Suppose I stop the clock on a silicon avalanche diode some time after a light pulse and ask how many electrons are still wandering in the neutral layer behind the junction. A timing measurement records only those that come out. In a simple diffusion model, with a uniform layer, no recombination and ideal faces, the arrivals are enough to count the rest.

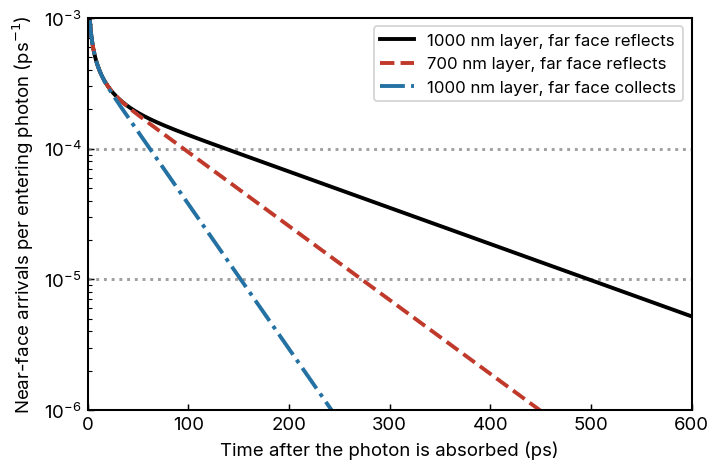

Follow the lower dotted line, where the near face, the edge of the depletion layer, receives $10^{-5}$ electrons per picosecond per entering photon. All three layers deliver at the same rate there. Do they hold the same number of electrons?

Start with black. Between the two dotted lines it is straight, and it takes about 360 ps to fall by that decade. Divide by $\ln 10$ and the decay constant is $\tau \approx 156$ ps. With the far face reflecting, every remaining electron must leave through the near face, so the number left is the area under the rest of the curve, arrival rate times $\tau$:

$$N \approx 10^{-5}\ \text{ps}^{-1} \times 156\ \text{ps} \approx 1.6\times10^{-3}.$$

That is 1.6 electrons per thousand entering photons.

Now do red yourselves: measure its run between the dotted lines and apply the same rule. You should find about half of black's number.

Blue needs one more step. Its run between the lines is about half of red's, so the area under its remaining tail is also about half. But that area counts only the electrons that will leave through the near face. By now the density has settled into the slowest mode, a half sine wave across the layer, symmetric about the middle. For every electron that comes out here, another goes out at the far face, unseen. Double the area, and blue holds as many electrons as red, to within your reading error.

So along this line the steepest tail does not belong to the emptiest layer. The match comes from the thicknesses. For a layer of thickness $L$ and diffusion coefficient $D$, the number held per unit of near-face arrival rate is $4L^2/(\pi^2D)$ if the far face reflects and $2L^2/(\pi^2D)$ if it collects. The two agree when the reflecting layer is thinner by $\sqrt2$, and 700 nm against 1000 nm is very nearly that.

One last estimate: when does the black layer get down to the number that red and blue hold here? Its $\tau$ is fixed, so its arrival rate must halve as well. Follow black down from the lower dotted line to half that height, and you arrive close to the right-hand edge of the plot. Then look back at where blue crossed the dotted line. That stretch of time is what the reflecting face costs you, for the same thickness and the same diffusion coefficient.